# Steady-state Kalman gain for a drifting Al flux: comments on the result

**The statement.** The flux $f_k$ of an Al effusion cell at reading $k$ follows a random walk, and an optical monitor returns $y_k$:

$$f_{k+1}=f_k+w_k,\qquad y_k=f_k+v_k .$$

The steps $w_k$ have mean zero and variance $Q>0$; the reading errors $v_k$ have mean zero and variance $R>0$. All of them are mutually uncorrelated, and uncorrelated with the error of the starting estimate. A prediction $\hat f_k$, made before reading $k$, is carried forward by

$$\hat f_{k+1}=\hat f_k+K\,(y_k-\hat f_k).$$

In the steady state the prediction variance and the optimal gain are

$$P=\frac{Q+\sqrt{Q^2+4QR}}{2},\qquad K=\frac{P}{P+R},\qquad K\to\sqrt{Q/R}\ \text{ for } Q/R\to0 .$$

"Optimal" means smallest mean-square prediction error among updates of this form.

**On "variance": in which unit?** $Q$ and $R$ must refer to the same quantity. Suppose that the monitor delivers an absorbance $z_k=g f_k+n_k$ with known constant $g$ and noise variance $S$. Dividing by $g$ gives $y_k=z_k/g$ and $R=S/g^2$. The correction to the flux is then $(K/g)(z_k-g\hat f_k)$, so the factor applied to raw absorbance is $K/g$. Below, all fluxes are fractions of the nominal Al flux.

**On "prediction": which error is meant?** Let $e_k=f_k-\hat f_k$ be the error before reading $k$ is used. For a trial gain $L$, subtracting the update from the random walk gives

$$e_{k+1}=(1-L)\,e_k-L\,v_k+w_k .$$

The error $e_k$ contains the starting error and earlier steps and reading errors, so it is uncorrelated with $v_k$ and $w_k$. The cross terms vanish on averaging, and a variance $P_k$ becomes

$$P_{k+1}=(1-L)^2P_k+L^2R+Q .$$

**The smallest model: three signs.** One cycle needs three random quantities: the old error, the step and the reading error. Give each of them two equally likely values, with independent signs:

$$e=\pm\sqrt P,\qquad w=\pm\sqrt Q,\qquad v=\pm\sqrt R .$$

This makes eight equally likely outcomes. Take an assumed step deviation $u=\sqrt Q$ of 0.1 % of the nominal flux per reading, and an assumed ratio $R/Q$ of 12. The deviation of a single reading is then 0.346 %. In units of $u$, try the old error $e=\pm2$, together with $w=\pm1$ and $v=\pm2\sqrt3$. The mean square of the new error over the eight outcomes is

$$4(1-L)^2+12L^2+1=16\left(L-\tfrac14\right)^2+4 .$$

The smallest value is 4, reached at $L=\tfrac14$, and 4 is the mean square with which the cycle began. The model therefore contains both halves of the statement: the best gain, and a variance that reproduces itself under that gain.

Reversing all three signs reverses the new error and leaves its square unchanged. Four outcomes with $e=+2$ therefore suffice for the check at $L=\tfrac14$:

| $w/u$ | $v/u$ | new error$/u$ | its square |
|---|---|---|---|
| $+1$ | $+2\sqrt3$ | 1.63 | 2.67 |
| $+1$ | $-2\sqrt3$ | 3.37 | 11.3 |
| $-1$ | $+2\sqrt3$ | −0.366 | 0.134 |
| $-1$ | $-2\sqrt3$ | 1.37 | 1.87 |

The mean of the last column is 4. The general formulas give $P/Q$ = 4 and $K$ = 0.250 for the same ratio, in agreement with the model. The root-mean-square prediction error is 0.200 % of the nominal flux.

**On two-valued noise.** The new error takes more than two values, so the second cycle is not a copy of the first in its distribution. It is a copy in its variance, because the recursion contains variances alone. The result thus holds for every noise distribution that has the stated means, variances and absence of correlation. A Gaussian form was not used.

**On "the optimal gain": the missing square.** With general variances, completing the square gives

$$(1-L)^2P_k+L^2R+Q=(P_k+R)\left(L-\frac{P_k}{P_k+R}\right)^2+\frac{P_kR}{P_k+R}+Q .$$

The best gain is $P_k/(P_k+R)$, and what remains is

$$P_{k+1}=G(P_k),\qquad G(x)=\frac{xR}{x+R}+Q .$$

**Could a worse step now pay off later?** Write $G(x)=R+Q-R^2/(x+R)$, which increases with $x\ge0$. Let another sequence of gains produce variances $V_k$ from the same start. If $V_k\ge P_k$, then $V_{k+1}\ge G(V_k)\ge G(P_k)=P_{k+1}$. By induction, the gain that is best for the next reading is also best for every later one.

**On "steady": the quadratic and its other root.** Setting $P=G(P)$ and multiplying by $P+R$ gives

$$P^2-QP-QR=0 .$$

The product of the roots is $-QR<0$, so one root is positive and is the variance. The sum of the roots is $Q$, so the other one is $Q-P$. Since $P=PR/(P+R)+Q=KR+Q$, this second root equals $-KR$. Its magnitude $KR$ is the error variance just after a reading has been used. Two variances thus belong to each cycle:

- before the reading, $P=\tfrac12\left[\sqrt{Q^2+4QR}+Q\right]$;
- after the reading, $KR=\tfrac12\left[\sqrt{Q^2+4QR}-Q\right]$.

They differ by $Q$, and the sign in front of $Q$ tells which one is meant. In the model they are $4u^2$ and $3u^2$. The second line also yields the gain without $P$:

$$K=\frac{\sqrt{Q^2+4QR}-Q}{2R},\qquad K^2=\frac{Q}{R}\,(1-K).$$

**Is the steady state reached?** For either fixed point $p$ of $G$,

$$G(x)-p=\frac{R^2\,(x-p)}{(x+R)(p+R)} .$$

Use this once with $p=P$, where $P+R=R/(1-K)$, and once with $p=-KR$, where $p+R=R(1-K)$. Dividing the two lines gives

$$\rho_{k+1}=(1-K)^2\rho_k,\qquad \rho_k=\frac{P_k-P}{P_k+KR} .$$

Because $0<K<1$, $\rho_k$ tends to zero from any starting variance $P_k\ge0$, and $P_k$ tends to $P$. If the first reading itself serves as the first estimate, then $P_1=R+Q$ and $\rho_1=(1-K)^2$. Hence

$$P_k=\frac{P+KR\,(1-K)^{2k}}{1-(1-K)^{2k}},\qquad k\ge1 .$$

In the model, $P_1/Q$ is 13, and after five readings $P_5/Q$ is 4.42, against the steady value 4.

**What if the gain is fixed from the start?** A constant gain $L$ with $0<L<2$ makes $(1-L)^2<1$, and the variance settles at

$$V(L)=\frac{L^2R+Q}{L(2-L)},\qquad \frac{dV}{dL}=\frac{2\,(L^2R+QL-Q)}{L^2(2-L)^2} .$$

The bracket in the numerator increases with $L$ and vanishes at $L^2R=Q(1-L)$, which is the equation for $K$. A filter with constant gain therefore has the same optimum, and $V(K)=P$.

**On "approaching $\sqrt{Q/R}$".** Let $s=\sqrt{Q/R}$. From $K^2=s^2(1-K)$ follows $K=s\sqrt{1-K}<s$, so the limiting form overestimates the gain. Expansion for small $s$ gives

$$K=s-\frac{s^2}{2}+O(s^3) .$$

$Q/R$ is the only parameter on which the gain depends, and the figure shows $K$ and its limiting form $\sqrt{Q/R}$ against it on logarithmic axes. The two curves merge at small ratios. Towards large ratios the limiting form rises past 1, while $K$ levels off below 1.

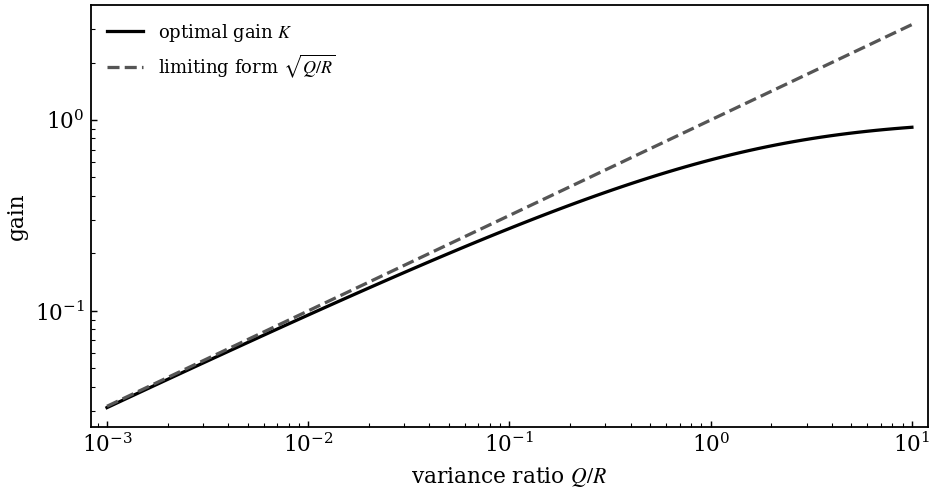

Using $L=s$ in place of $K$ costs some variance. For $s<2$ the formula for $V$ gives $V(s)=2Q/[s(2-s)]$. The table compares the two gains for four assumed ratios; its last column is the increase of the variance above $P$.

| $R/Q$ | $K$ | $\sqrt{Q/R}$ | $V(s)/P-1$ in % |
|---|---|---|---|
| 2 | 0.500 | 0.707 | 9.38 |
| 12 | 0.250 | 0.289 | 1.21 |
| 90 | 0.100 | 0.105 | 0.147 |
| 380 | 0.0500 | 0.0513 | 0.0338 |

**Slow drift is not zero drift.** For $Q=0$ the recursion becomes $1/P_{k+1}=1/P_k+1/R$. Starting from $P_1=R$, it gives $P_k=R/k$, and the gain for reading $k+1$ is $1/(k+1)$. This is the arithmetic mean of all readings, whose gain falls to zero. For any $Q>0$ the gain instead settles at a positive value, and old readings lose weight by the factor $1-K$ per cycle.

**On "depletion": a trend is not a random walk.** Let the emptying cell add a constant change $d<0$ to every step, while the filter still predicts no trend. The mean error $m$ then obeys $m=(1-L)m+d$, so

$$m=\frac{d}{L} .$$

The prediction lies above the true flux by $|d|/L$. For an assumed fall of 0.02 % of the nominal flux per reading, the model with $L=K$ has an offset of 0.0800 %. The total root-mean-square error rises from 0.200 % to 0.215 %.

The quantity to minimise is now $V(L)+d^2/L^2$. At $L=K$ the first term has zero slope and the second a negative one, so a somewhat larger gain lowers the error. For the assumed fall, the best constant gain of the model is 0.301, compared with 0.250 for the pure random walk. The formula for $K$ thus belongs to steps of mean zero; a known trend $d$ can be added to the prediction, which removes $d$ from the error equation and restores $K$.